# Pfaffian overlaps and number projection: limits and scaling

## Conventions and result

Fermion modes $c_1,\dots,c_M$ with vacuum $|0\rangle$; $Z$ is a complex antisymmetric $M\times M$ matrix. The unnormalised SO($2M$) coherent state is
$$|Z\rangle=\exp\Big(\tfrac12\sum_{ij}Z_{ij}c_i^\dagger c_j^\dagger\Big)|0\rangle .$$
A star is complex conjugation without transposition. The Pfaffian is normalised by $\mathrm{Pf}\begin{pmatrix}0&a\\-a&0\end{pmatrix}=a$. Then
$$\boxed{\langle Z_0|Z_1\rangle=(-1)^{M(M+1)/2}\,\mathrm{Pf}\begin{pmatrix}Z_1&-1\\1&-Z_0^*\end{pmatrix}}$$

**Derivation.** Set $f(t)=\langle Z_0|tZ_1\rangle$, a polynomial with $f(0)=1$. Near $t=0$ define
$$K_{ij}=\langle Z_0|c_i^\dagger c_j^\dagger|tZ_1\rangle/f(t).$$
From $c_i|Z\rangle=\sum_kZ_{ik}c_k^\dagger|Z\rangle$, applied on both sides, and the anticommutator,
$$K=Z_0^*+tZ_0^*Z_1K,\qquad K=(1-tA)^{-1}Z_0^*,\qquad A=Z_0^*Z_1 .$$
Hence
$$\frac{f'}{f}=\tfrac12\sum_{ij}(Z_1)_{ij}K_{ij}=-\tfrac12\mathrm{tr}\big[(1-tA)^{-1}A\big],\qquad f(t)^2=\det(1-tA).$$
Let $g(t)$ be the boxed right-hand side with $Z_1\to tZ_1$. The square of a Pfaffian is the determinant, so $g^2=\det(1-tZ_1Z_0^*)=\det(1-tA)=f^2$. At $t=0$ the Pfaffian is $(-1)^{M(M-1)/2}\det(-1)=(-1)^{M(M+1)/2}$, so $g(0)=1$. Two polynomials with equal squares and equal nonzero values at one point coincide: $f=g$. At $t=1$ the square is the Onishi determinant; the Pfaffian supplies the sign of its root.

## Scaling the amplitude $t$

$Z$ is dimensionless. Since $\det(1-tA)$ is the square of a polynomial, $f=\prod_k(1+ta_k)$, where the nonzero eigenvalues $-a_k$ of $A$ come in pairs.

- Small $t$: $f=1-\tfrac t2\,\mathrm{tr}A+O(t^2)$.
- Large $t$, with $M$ even and $Z_0,Z_1$ invertible: the filled-state component of $|Z\rangle$ is $\mathrm{Pf}\,Z$, so
$$f=t^{M/2}(\mathrm{Pf}Z_0)^*\,\mathrm{Pf}Z_1\Big[1-\frac{1}{2t}\mathrm{tr}A^{-1}+O(t^{-2})\Big].$$
- Crossovers: $|t|=1/|a_k|$, one for each factor.

## The grain: dimensionless groups

Take $2J$ doubly degenerate levels at $\varepsilon=\pm(j-\tfrac12)d$, $j=1,\dots,J$, with chemical potential zero. Then $M=4J$ and the mean electron number in the band is $2J$. The real gap parameter $\Delta>0$ labels the state; no gap equation is imposed. With $E=\sqrt{\varepsilon^2+\Delta^2}$,
$$u^2=\tfrac12(1+\varepsilon/E),\qquad v^2=\tfrac12(1-\varepsilon/E),\qquad Z_{k\uparrow,k\downarrow}=v_k/u_k .$$
The energies $d,\Delta$ form one ratio. The overlap therefore depends on
$$x=\pi\Delta/d,\qquad J,\qquad \varphi,$$
where $e^{i\varphi\hat N}$ maps $Z$ to $e^{2i\varphi}Z$. The Pfaffian factorises into pairs. Divided by its value at $\varphi=0$ it is
$$n(\varphi)=\prod_k(u_k^2+v_k^2e^{2i\varphi})=e^{2iJ\varphi}\,\bar n_J(\varphi),\qquad
\bar n_J=\prod_{j=1}^{J}\frac{\varepsilon_j^2+\Delta^2\cos^2\varphi}{\varepsilon_j^2+\Delta^2}.$$
The weight of the component with $2J+2m$ electrons is
$$q_m=\frac1\pi\int_0^\pi e^{-2im\varphi}\,\bar n_J(\varphi)\,d\varphi .$$

## Wide band: $J\to\infty$ at fixed $x$

The product $\cosh\pi y=\prod_{j\ge1}[1+y^2/(j-\frac12)^2]$ gives
$$\bar n_\infty=\frac{\cosh(x\cos\varphi)}{\cosh x},\qquad q_m=\frac{I_{2m}(x)}{\cosh x},\qquad \sigma_N^2=-\bar n_\infty''(0)=x\tanh x,$$
with $I_\nu$ the modified Bessel function.

| Regime | $\sigma_N^2$ | $q_0$ |
|---|---|---|
| $x\ll1$ | $x^2-x^4/3+\dots$ | $1-x^2/4+\dots$ |
| $x\gg1$ | $x(1-2e^{-2x}+\dots)$ | $\sqrt{2/(\pi x)}\,[1+1/(8x)+\dots]$ |

The leading variances cross at $x=1$, or $d=\pi\Delta$. The leading weights $1$ and $\sqrt{2/(\pi x)}$ cross at $x=2/\pi$, or $d=\pi^2\Delta/2$.

The crossing of the leading weights is shown by plotting $q_0=I_0(x)/\cosh x$ against $x$ in the limit $J\to\infty$, together with its two leading forms. At $x=2/\pi$ both leading forms equal 1, while the full weight is 0.913. The full curve passes smoothly from the plateau at small $x$ to the power law $x^{-1/2}$ at large $x$.

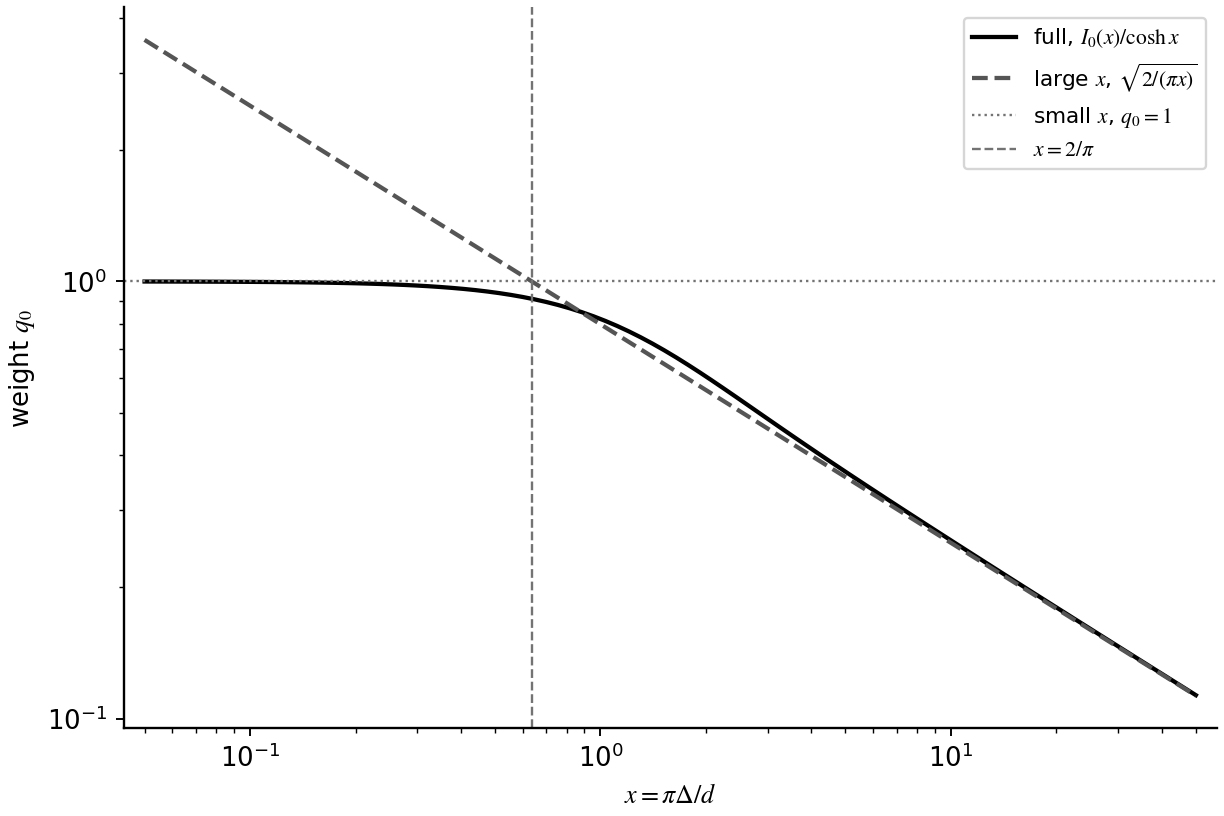

**Angle.** Near $\varphi=0$, $\ln\bar n_\infty=-\tfrac12\sigma_N^2\varphi^2+O(\varphi^4)$. Near $\varphi=\pi/2$, with $\delta=\varphi-\pi/2$,
$$\bar n_\infty=\frac{1+x^2\delta^2/2+\dots}{\cosh x}.$$
For $x\gg1$ the initial decay has angular scale $x^{-1/2}$, and the region around the minimum has scale $|\delta|=1/x$.

**Finite band.** The missing factors $j>J$ give
$$\ln\frac{\bar n_J}{\bar n_\infty}=\frac{x^2\sin^2\varphi}{\pi^2J}+O(J^{-3}).$$
Integration with $\frac1\pi\int_0^\pi\sin^2\varphi\cosh(x\cos\varphi)\,d\varphi=I_1(x)/x$ yields
$$q_0=\frac{I_0(x)}{\cosh x}\,[1+\kappa+O(J^{-2})],\qquad \kappa=\frac{x\,I_1(x)}{\pi^2J\,I_0(x)} .$$

## Narrow band: $Jd\ll\Delta$

Now $\bar n_J\to\cos^{2J}\varphi$. First order in $\sum_j\varepsilon_j^2/\Delta^2=(d/\Delta)^2J(4J^2-1)/12$ gives
$$q_0=\frac{1}{4^J}\binom{2J}{J}\Big[1+\frac{J(2J+1)}{12}\Big(\frac d\Delta\Big)^2+\dots\Big],\qquad \sigma_N^2\to2J .$$
The narrow-band variance $2J$ meets the wide-band variance $x$ at $Jd=\pi\Delta/2$. By Stirling's formula, $q_0\to1/\sqrt{\pi J}$ for large $J$. Both large-variance limits thus read $q_0\to\sqrt{2/(\pi\sigma_N^2)}$.

## What the sign is worth

Since $\bar n_J>0$ away from isolated zeros, and here has no zeros at all, the principal root of the Onishi determinant is
$$\sqrt{n(\varphi)^2}=\mathrm{sgn}[\cos(2J\varphi)]\,n(\varphi)$$
except at the $2J$ jump angles in $(0,\pi)$, the first at $\varphi=\pi/(4J)$. Expand
$$\mathrm{sgn}\cos\theta=\frac4\pi\sum_{l\ge0}\frac{(-1)^l\cos[(2l+1)\theta]}{2l+1}.$$
Because $|m|\le J$, the term $l=0$ alone contributes to the projection on $2J$ electrons. The principal root replaces $q_0$ by
$$q_0^{\rm pr}=\frac4\pi q_J=\frac4\pi\prod_{j=1}^J\frac{\Delta^2}{4(\varepsilon_j^2+\Delta^2)}<B,\qquad B=\frac4\pi\,4^{-J}.$$
The Pfaffian retains $q_0$; the principal root gives a quantity bounded by an exponential in $J$.

## Numbers for a model aluminium grain

The grain is a sphere of radius $r$. Assumed parameters: $\Delta=$ 0.3 meV, independent of $r$, and a density of states per spin $g=$ 10 eV$^{-1}$ nm$^{-3}$. The band half-width is set to $W=k_B\theta_D$, with $\theta_D=$ 428 K for Al (compiled value, Wikipedia; temperature not stated), so $W=$ 36.9 meV. The results belong to this model. Then
$$d=\frac{3}{4\pi g r^3},\qquad x=\Big(\frac r{r_*}\Big)^3,\qquad r_*=\Big(\frac{3}{4\pi^2g\Delta}\Big)^{1/3},\qquad J=\Big\lfloor\frac Wd+\frac12\Big\rfloor .$$
The variance crossover lies at $r_*=$ 2.94 nm and the weight crossover at 2.53 nm. The width condition $W>\pi\Delta/2$ holds, so the grain is on the wide-band side.

| $r$ (nm) | $d$ (meV) | $x$ | $J$ | $\sigma_N$ | $I_0/\cosh x$ | $\kappa$ | $\log_{10}B$ |
|---|---|---|---|---|---|---|---|
| 2 | 2.98 | 0.316 | 12 | 0.311 | 0.976 | 4.16 × 10⁻⁴ | -7.1 |
| 5 | 0.191 | 4.93 | 193 | 2.22 | 0.370 | 0.00231 | -116.1 |
| 10 | 0.0239 | 39.5 | 1545 | 6.28 | 0.127 | 0.00256 | -930.1 |

At $r=$ 2 nm the form $1-x^2/4$ gives 0.975. At $r=$ 10 nm the large-$x$ form with its $1/(8x)$ correction gives 0.127.

In terms of size, $1-q_0\propto r^6$ for $r\ll r_*$ and $q_0\propto r^{-3/2}$ for $r\gg r_*$, within the wide-band limit. The number spread $\sigma_N$ grows as $r^3$ below the crossover and as $r^{3/2}$ above it.